## Growth rate and carbon concentration under halomethane doping with simultaneous etching

In the model treated here, a halomethane supplied during epitaxy of a III–V compound delivers carbon to group V sites and halogen that removes group III atoms. Two atom balances at the growing surface, one for the group III element and one for carbon, fix the growth rate and the carbon concentration together.

### Quantities and premises

Let $J_{\mathrm{III}}$ be the number of group III atoms supplied to the surface per unit area and time, and $J_X$ the number of halomethane molecules supplied per unit area and time. The flux ratio is

$$f=\frac{J_X}{J_{\mathrm{III}}}.$$

The solid contains $N_{\mathrm{III}}$ group III atoms per unit volume. Its surface advances with the net growth rate $R$, a velocity, which equals $R_0$ when $J_X=0$. The carbon concentration $[\mathrm C]$ is a number per unit volume, and $x=[\mathrm C]/N_{\mathrm{III}}$ is the number of carbon atoms per group III atom. Temperature and $J_{\mathrm{III}}$ stay fixed while $J_X$ is varied. The premises are:

1. The group V element is in excess, so the group III balance sets the growth rate. Without halomethane, every supplied group III atom stays in the solid.
2. Each supplied halomethane molecule causes the removal of $z$ group III atoms on average, and $z>0$ does not depend on $f$.
3. Each supplied molecule leaves $a$ carbon atoms in the solid on average, counted after all desorption and etching. For a molecule with one carbon atom, $0<a\le 1$. This net probability does not depend on $f$.
4. Carbon occupies group V sites and leaves the volume per group III atom, $1/N_{\mathrm{III}}$, unchanged.
5. The surface stores neither group III atoms nor carbon, so the balances hold at each instant.

For CCl$_4$ on GaAs, the chlorine balance bounds $z$. Suppose that gallium is removed as GaCl$_m$ with $m\ge 1$, that all of this chlorine comes from CCl$_4$, and that a fraction $y$ of the supplied chlorine leaves in this form. One molecule brings four chlorine atoms, of which $4y$ leave bound to gallium, $m$ of them per gallium atom. Hence

$$z=\frac{4y}{m}\le 4. \tag{1}$$

### Growth rate

In a time $dt$ the surface advances by $R\,dt$, and the new solid holds $N_{\mathrm{III}}R\,dt$ group III atoms per unit area. By premises 1, 2 and 5 this number is the supply minus the removal:

$$N_{\mathrm{III}}R=J_{\mathrm{III}}-zJ_X. \tag{2}$$

Setting $J_X=0$ gives $N_{\mathrm{III}}R_0=J_{\mathrm{III}}$. Division of (2) by this relation yields

$$R=R_0(1-zf). \tag{3}$$

The net rate falls linearly with $f$ and vanishes at $f=1/z$. By (1), this point lies at or above $f=1/4$ for CCl$_4$.

### Carbon concentration

The solid added in $dt$ contains $[\mathrm C]R\,dt$ carbon atoms per unit area. By premises 3 and 5 this equals $aJ_X\,dt$, so for $R>0$

$$[\mathrm C]=\frac{aJ_X}{R}.$$

Inserting $J_X=fJ_{\mathrm{III}}=fN_{\mathrm{III}}R_0$ and (3) gives

$$[\mathrm C]=N_{\mathrm{III}}\,\frac{af}{1-zf}. \tag{4}$$

The numerator is the carbon delivery per supplied group III atom. The denominator is the fraction of supplied group III atoms that remain to dilute it. In a run of fixed duration $\tau$, the carbon per unit area, $aJ_X\tau$, is linear in $f$. The faster rise of the concentration comes from the smaller thickness $R\tau$ that holds this carbon.

### Departure from linearity

For $zf<1$ the geometric series turns (4) into

$$x=af+azf^2+az^2f^3+\dots$$

All coefficients are positive, and the first term is the result without etching. The second derivative follows by differentiating (4) twice:

$$\frac{dx}{df}=\frac{a}{(1-zf)^2},\qquad \frac{d^2x}{df^2}=\frac{2az}{(1-zf)^3}>0.$$

The local exponent in a double-logarithmic plot is

$$\frac{d\ln[\mathrm C]}{d\ln f}=1+\frac{zf}{1-zf}=\frac{1}{1-zf}=\frac{R_0}{R}. \tag{5}$$

It starts at 1 for $f\to0$ and grows as the net rate falls. Doubling the flux ratio multiplies the concentration by

$$\frac{[\mathrm C](2f)}{[\mathrm C](f)}=\frac{2(1-zf)}{1-2zf}, \tag{6}$$

which exceeds 2 when $0<2zf<1$.

### Upper end of the range

Expression (4) grows without bound as $f\to1/z$, but premise 4 allows at most one carbon atom per group V site. There is one such site per group III atom, so $x\le1$. This means $af\le1-zf$, or

$$f\le\frac{1}{z+a}. \tag{7}$$

At this bound, (3) gives $R/R_0=a/(z+a)$, which is still positive. Between $1/(z+a)$ and $1/z$, the premises of constant $a$, constant $z$ and carbon on group V sites contradict one another. The site limit of the carbon law is therefore reached before the growth rate (3) vanishes.

### Relation between concentration and growth rate

Equation (3) gives $f=(1-R/R_0)/z$. Substitution into (4) removes the flux ratio:

$$[\mathrm C]=N_{\mathrm{III}}\,\frac{a}{z}\left(\frac{R_0}{R}-1\right). \tag{8}$$

A plot of $R/R_0$ against $f$ has the slope $-z$. A plot of $[\mathrm C]$ against $R_0/R$ has the slope $N_{\mathrm{III}}a/z$. Together the two slopes determine $z$ and $a$ if $N_{\mathrm{III}}$ is known.

### What constant net incorporation implies

Premise 3 counts the carbon that remains after etching. To see what its constancy requires, let $s$ be the constant probability that a supplied molecule first places its carbon atom in the solid. Let the removed material contain $\kappa x$ carbon atoms per group III atom, with $0\le\kappa\le1$. Etching then removes $\kappa x z J_X$ carbon atoms per unit area and time, and the carbon balance becomes

$$x(J_{\mathrm{III}}-zJ_X)=sJ_X-\kappa xzJ_X.$$

Collecting the terms in $x$ and dividing by $J_{\mathrm{III}}$ gives

$$x=\frac{sf}{1-(1-\kappa)zf}. \tag{9}$$

The net incorporation probability that belongs to (9) is

$$a_{\mathrm{net}}=\frac{x(1-zf)}{f}=\frac{s(1-zf)}{1-(1-\kappa)zf}.$$

For $\kappa=0$ the etchant removes group III atoms and leaves the carbon behind. Then $a_{\mathrm{net}}=s$ is constant, and (9) reduces to (4) with $a=s$. For $\kappa=1$ the removed material has the composition of the solid. Then $x=sf$ is linear, although the growth rate still obeys (3). With constant $s$ and $z$, the faster-than-linear rise thus requires $\kappa<1$, that is, removed material poorer in carbon than the solid.

A growth-rate measurement alone does not distinguish these cases, because (3) does not contain $\kappa$. The concentration does. With $r=R/R_0$, (9) becomes

$$x=\frac{s}{z}\,\frac{1-r}{\kappa+(1-\kappa)r},$$

which is linear in $1/r$ for $\kappa=0$ and linear in $r$ for $\kappa=1$.

### Supply that varies during growth

Let $f(t)$ vary over a run of duration $\tau$, remain within (7), and have the time average $\bar f$. Integration of (3) gives the thickness $d=R_0\tau(1-z\bar f)$. Integration of the carbon delivery gives $N_{\mathrm{III}}R_0\tau a\bar f$ atoms per unit area. The depth-averaged concentration is their quotient,

$$\langle[\mathrm C]\rangle=N_{\mathrm{III}}\frac{a\bar f}{1-z\bar f}, \tag{10}$$

so (4) also holds for depth averages when $f$ is replaced by its time average.

A linear ramp $f=f_1t/\tau$ shows the profile behind this average. The height grown up to time $t$ is

$$\ell=R_0\tau\left[\frac t\tau-\frac{zf_1}{2}\left(\frac t\tau\right)^2\right].$$

Completing the square gives $(1-zf_1t/\tau)^2=1-2zf_1\ell/(R_0\tau)$. The positive root applies because $zf<1$. Inserting it into (8) as $R/R_0$ yields

$$[\mathrm C](\ell)=N_{\mathrm{III}}\frac az\left[\left(1-\frac{2zf_1\ell}{R_0\tau}\right)^{-1/2}-1\right].$$

Its average over the layer is (10) with $\bar f=f_1/2$.

### Numerical illustration: CCl$_4$ doping of a model GaAs layer

Consider a model GaAs layer grown at 600 °C with CCl$_4$ at $f=$ 0.1. The growth rate without CCl$_4$ is set to $R_0=$ 0.5 nm/s. The assumed model parameters at this temperature are $N_{\mathrm{III}}=$ 2.2 × 10²² cm$^{-3}$, $z=$ 2 and $a=$ 0.01. If gallium leaves as GaCl, (1) assigns the fraction $y=$ 0.50 of the supplied chlorine to its removal.

The group III flux is $J_{\mathrm{III}}=N_{\mathrm{III}}R_0=$ 1.10 × 10¹⁵ cm$^{-2}$ s$^{-1}$, and the CCl$_4$ flux is $J_X=fJ_{\mathrm{III}}=$ 1.10 × 10¹⁴ cm$^{-2}$ s$^{-1}$. Equations (3) to (5) give the results in the first row below. The second row repeats the calculation at twice the flux ratio.

| $f$ | $R$ (nm/s) | $[\mathrm C]$ (cm$^{-3}$) | local exponent |
|---|---|---|---|
| 0.1 | 0.400 | 2.75 × 10¹⁹ | 1.25 |
| 0.200 | 0.300 | 7.33 × 10¹⁹ | 1.67 |

Doubling the CCl$_4$ flux multiplies the carbon concentration by 2.67, in agreement with (6). Both flux ratios lie below the site bound (7), $f=$ 0.4975, and below the point of zero growth, $f=$ 0.5000.

Dividing the carbon delivery $af$ by the remaining group III fraction $1-zf$, the step that gives (4), turns the straight line without etching into the rising curve with etching. Both are plotted against the flux ratio for fixed $N_{\mathrm{III}}=$ 2.2 × 10²² cm$^{-3}$ and $a=$ 0.01, with $z=$ 2 for the curve with etching. The two nearly coincide at small $f$ and separate increasingly as $f$ grows.

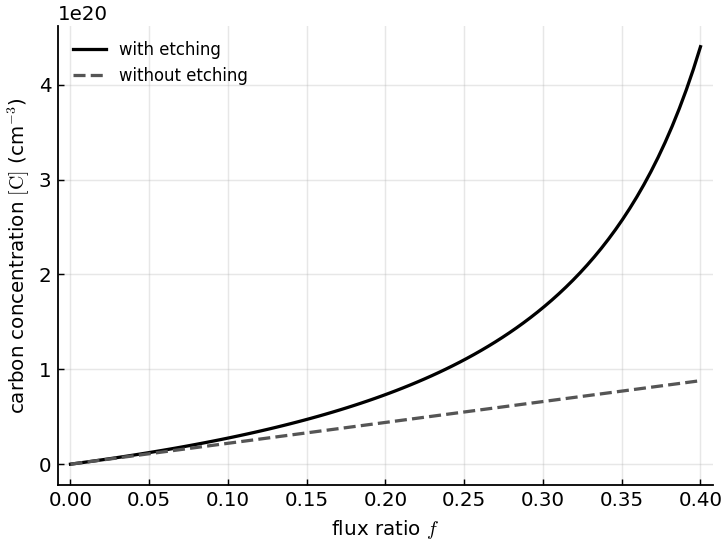

A direct count confirms the first row. A layer of 100 nm takes 250 s to grow. During this time, $aJ_X$ leaves 2.75 × 10¹⁴ carbon atoms per cm$^2$ in the solid. Division by the thickness returns $[\mathrm C]=$ 2.75 × 10¹⁹ cm$^{-3}$.